# Linear compressibility of uniaxial crystals and its sign

## Statement

The linear compressibility along a unit vector $\mathbf n$ is the relative shortening per unit of hydrostatic pressure,

$$\beta(\mathbf n)=-\frac{1}{l}\frac{dl}{dp}\bigg|_{p=0}=S_{ijkk}\,n_in_j ,$$

where $l$ is a length along $\mathbf n$, $S_{ijkl}$ is the elastic compliance tensor and repeated indices are summed. Tensile stress is positive, so a pressure $p>0$ is the stress $\sigma_{ij}=-p\,\delta_{ij}$. The stiffnesses $C_{IJ}$ are in Voigt notation, with $x_3$ along the $c$ axis. They belong to the unstressed crystal and to the same thermal condition, isothermal or adiabatic, as the pressure change.

Write

$$A=C_{11}+C_{12},\qquad D=A\,C_{33}-2C_{13}^2 .$$

For hexagonal, trigonal and tetragonal crystals,

$$\boxed{\;\beta_a=\frac{C_{33}-C_{13}}{D},\qquad \beta_c=\frac{C_{11}+C_{12}-2C_{13}}{D}\;}$$

and, at an angle $\theta$ from the $c$ axis,

$$\beta(\theta)=\beta_a\sin^2\theta+\beta_c\cos^2\theta .$$

In a mechanically stable crystal $D>0$, and the signs follow:

- The $c$ axis expands under pressure if and only if $2C_{13}>C_{11}+C_{12}$.
- The $a$ axes expand under pressure if and only if $C_{13}>C_{33}$.
- The two conditions cannot hold together.
- A cubic crystal has $\beta=1/(3B)>0$ in every direction, where $B=-V\,dp/dV$ at $p=0$ is the bulk modulus.

If $A\neq 2C_{13}$, the bulk modulus can replace $C_{33}$:

$$\beta_a=\frac{B-C_{13}}{B\,(A-2C_{13})},\qquad \beta_c=\frac{A-2B}{B\,(A-2C_{13})}.$$

## Graphite: $c$ axis versus $a$ axis

The compiled values below are treated as one set for one crystal, with $B$ taken as the hydrostatic bulk modulus at zero pressure.

| Quantity | Value | Source |
|---|---|---|
| $C_{11}$ | 1109 GPa | Savini 2010 |
| $C_{12}$ | 139 GPa | Savini 2010 |
| $C_{13}$ | 0 GPa | Savini 2010 |
| $B$ | 33.8 GPa | Ouyang 2019 |
| $a$ | 2.461 Å | Wikipedia |
| $c$ | 6.7076 Å | Lebedeva 2016 |

With $C_{13}=0$ the formulas reduce to $\beta_a=1/A$ and $\beta_c=1/B-2/A=1/C_{33}$. They give

- $\beta_a$ = 8.01 × 10⁻⁴ per GPa,
- $\beta_c$ = 0.0280 per GPa,
- $C_{33}$ = 35.7 GPa.

Both axes shorten under pressure, and $\beta_c/\beta_a$ is 34.9. To first order in $p$, a pressure of 0.1 GPa shortens $c$ by 0.0188 Å and $a$ by 1.97 × 10⁻⁴ Å.

The sign of $\beta_a$ depends on $C_{13}$. If $A$ and $B$ keep their compiled values while $C_{13}$ is varied, the $a$ axes expand under pressure for $C_{13}$ between $B$ = 33.8 GPa and $A/2$ = 624 GPa. Above $A/2$ it is the $c$ axis that expands.

A model crystal with the same $A$ and $B$ and an assumed $C_{13}$ of 50 GPa illustrates the first case. It has $C_{33}$ = 34.2 GPa, $\beta_a$ = −4.17 × 10⁻⁴ per GPa and $\beta_c$ = 0.0304 per GPa. Its linear compressibility vanishes at $\tan^2\theta_0=-\beta_c/\beta_a$, which is 83.3 degrees from the $c$ axis. Directions closer to the basal plane expand under pressure.

Which directions near the basal plane expand under pressure, and does graphite have any? The plot shows $\beta(\theta)$ for graphite, with $C_{13}$ = 0 GPa, and for the model crystal, with $C_{13}$ = 50 GPa, at the same $A$ and $B$. The graphite curve stays positive up to the basal plane, while the model curve crosses zero at $\theta_0$ and is negative from there to the basal plane.

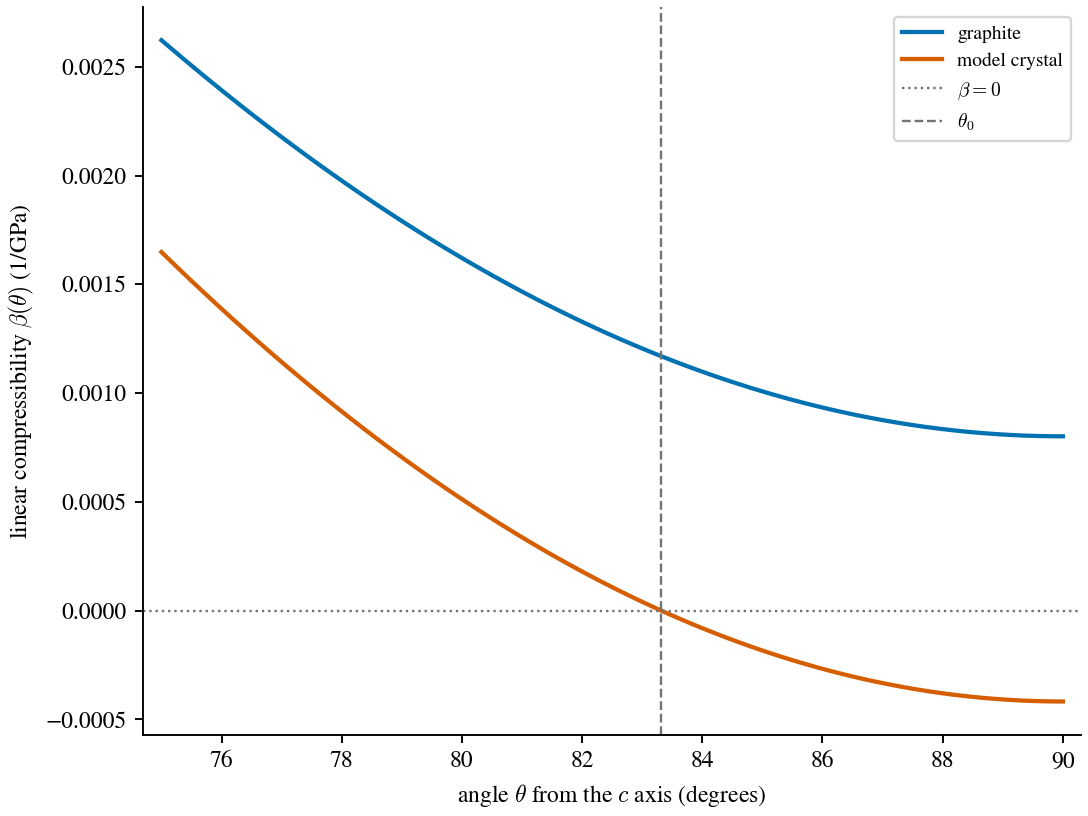

## Symmetry lemma

The crystal has an $N$-fold axis along $x_3$ with $N=3$, 4 or 6. A rotoinversion axis serves equally well, because inversion leaves second-rank tensors unchanged.

Let $t_{ij}$ be a symmetric tensor that is unchanged by the rotation through $\alpha=2\pi/N$. Under this rotation the pair $(t_{13},t_{23})$ turns as a plane vector through $\alpha$, and the pair $(t_{11}-t_{22},\,2t_{12})$ turns through $2\alpha$. For $N\ge3$ neither angle is a multiple of $2\pi$, so both pairs vanish. Hence

$$t=\mathrm{diag}(t_a,t_a,t_c).$$

A strain $\mathrm{diag}(e_a,e_a,e_c)$ is unchanged by the axis, so the stress it produces is unchanged too and has the form $\mathrm{diag}(\sigma_a,\sigma_a,\sigma_c)$. Hooke's law, with $C_{23}=C_{13}$ from the axis and $C_{31}=C_{13}$ from the existence of an elastic energy, becomes

$$\sigma_a=A\,e_a+C_{13}e_c,\qquad \sigma_c=2C_{13}e_a+C_{33}e_c. \tag{1}$$

Constants such as $C_{14}$, $C_{15}$ or $C_{16}$, where the crystal class allows them, do not enter.

## First derivation: stress balance under pressure

Under pressure the strain is $\varepsilon_{ij}=S_{ijkl}\sigma_{kl}=-p\,S_{ijkk}$. To first order, the relative length change along $\mathbf n$ is $\varepsilon_{ij}n_in_j$. Division by $-p$ gives $\beta(\mathbf n)=S_{ijkk}n_in_j$.

The load $-p\,\delta_{ij}$ is unchanged by every rotation, so the strain is unchanged by the crystal's axis. By the lemma,

$$\varepsilon=-p\,\mathrm{diag}(\beta_a,\beta_a,\beta_c).$$

With $\mathbf n=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$ this gives $\beta(\theta)=\beta_a\sin^2\theta+\beta_c\cos^2\theta$.

Put $e_a=-p\beta_a$, $e_c=-p\beta_c$ and $\sigma_a=\sigma_c=-p$ into (1) and divide by $-p$:

$$A\beta_a+C_{13}\beta_c=1,\qquad 2C_{13}\beta_a+C_{33}\beta_c=1. \tag{2}$$

Multiply the first equation by $C_{33}$, the second by $C_{13}$, and subtract:

$$(A\,C_{33}-2C_{13}^2)\,\beta_a=C_{33}-C_{13}.$$

Multiply the second by $A$, the first by $2C_{13}$, and subtract:

$$(A\,C_{33}-2C_{13}^2)\,\beta_c=A-2C_{13}.$$

Division by $D$ gives the boxed result.

## Second derivation: volume change under tension

This route never solves the pressure problem. It finds the volume change of a stretched crystal and converts it by reciprocity.

**Reciprocity.** For two states of the same linear elastic crystal, $C_{ijkl}=C_{klij}$ gives

$$\sigma^{(1)}_{ij}\varepsilon^{(2)}_{ij}=\sigma^{(2)}_{ij}\varepsilon^{(1)}_{ij}.$$

Let state 1 be the pressure $p$. Let state 2 be a tension $T$ along $\mathbf n$, with stress $T n_in_j$ and relative volume change $\Delta$. The left side is $-p\Delta$. The right side is $T n_in_j\varepsilon^{(1)}_{ij}=-Tp\,\beta(\mathbf n)$. Therefore

$$\beta(\mathbf n)=\Delta(\mathbf n)/T .$$

**Any direction from two loads.** Turn the tension direction by the $N$ rotations of the crystal's axis. Each turned load gives the same $\Delta$, because the crystal is unchanged and $\Delta$ is a scalar. By linearity the average of the $N$ loads also gives $\Delta$. The averaged stress is unchanged by the axis, has trace $T$ and keeps the component $\sigma_{33}=T\cos^2\theta$, so by the lemma it is

$$T\,\mathrm{diag}\left(\tfrac12\sin^2\theta,\ \tfrac12\sin^2\theta,\ \cos^2\theta\right).$$

It is the sum of $\cos^2\theta$ times an axial load $(\sigma_a,\sigma_c)=(0,T)$ and $\sin^2\theta$ times a basal load $(T/2,0)$. The volume changes of these two loads, divided by $T$, are $\beta_c$ and $\beta_a$, and the angular law follows.

**Axial load.** From $\sigma_a=0$ in (1), $e_a=-\nu e_c$ with $\nu=C_{13}/A$. Then $T=(C_{33}-2C_{13}^2/A)\,e_c=(D/A)\,e_c$, and

$$\beta_c=\frac{2e_a+e_c}{T}=(1-2\nu)\frac{A}{D}=\frac{A-2C_{13}}{D}.$$

**Basal load.** From $\sigma_c=0$, $e_c=-2(C_{13}/C_{33})\,e_a$. Then $T/2=(A-2C_{13}^2/C_{33})\,e_a=(D/C_{33})\,e_a$, and

$$\beta_a=\frac{2e_a+e_c}{T}=\frac{2e_a}{T}\left(1-\frac{C_{13}}{C_{33}}\right)=\frac{C_{33}-C_{13}}{D}.$$

This is the boxed result again. It also gives the sign a second meaning: in a stable crystal the $c$ axis expands under pressure if and only if a pull along $c$ reduces the volume, that is, if $\nu>1/2$.

## Proof of the sign rules and of the forms with $B$

Mechanical stability means that the elastic energy density is positive for every nonzero strain. For the strain $\mathrm{diag}(e_a,e_a,e_c)$ it is

$$u=A\,e_a^2+2C_{13}e_ae_c+\tfrac12C_{33}e_c^2 .$$

Positivity requires $A>0$, $C_{33}>0$ and $D>0$. The numerators of the boxed formulas therefore fix the signs.

The volume compressibility is $1/B=2\beta_a+\beta_c$. Under pressure $u=\tfrac12\sigma_{ij}\varepsilon_{ij}=p^2/(2B)$, so $B>0$, and $\beta_a$ and $\beta_c$ cannot both be negative.

Elimination of $\beta_c$ between $2\beta_a+\beta_c=1/B$ and the first equation of (2) gives $(A-2C_{13})\beta_a=1-C_{13}/B$. This is the stated form of $\beta_a$, and $\beta_c=1/B-2\beta_a$ gives the other. The boxed formulas also yield

$$A-2B=\frac{B}{D}\,(A-2C_{13})^2 ,$$

so $A>2B$ whenever $A\ne2C_{13}$. At fixed $A$ and $B$, $\beta_c$ then has the sign of $A-2C_{13}$, and $\beta_a$ is negative exactly when $B<C_{13}<A/2$.

For a cubic crystal $C_{33}=C_{11}$ and $C_{13}=C_{12}$, so $D=(C_{11}-C_{12})(C_{11}+2C_{12})$. Stability makes this nonzero, and the common factor cancels:

$$\beta_a=\beta_c=\frac{1}{C_{11}+2C_{12}}=\frac{1}{3B}.$$

## What each route assumes

**Both routes** assume a homogeneous crystal, an unstressed reference state, strains linear in stress, a threefold, fourfold or sixfold axis along $c$, and stability, which ensures $D\neq0$.

**The first route** assumes a purely hydrostatic load. It needs the energy symmetry $C_{31}=C_{13}$ merely to write the answer with one constant. Without it, the same balance gives

$$\beta_a=\frac{C_{33}-C_{13}}{A\,C_{33}-2C_{13}C_{31}},\qquad \beta_c=\frac{A-2C_{31}}{A\,C_{33}-2C_{13}C_{31}}.$$

**The second route** assumes uniaxial and basal loads with the remaining stresses zero, and it uses superposition of loads. The energy symmetry is essential to it. Without that symmetry the axial load gives $\Delta/T=(A-2C_{13})/(A\,C_{33}-2C_{13}C_{31})$, which differs from $\beta_c$ when $C_{31}\ne C_{13}$.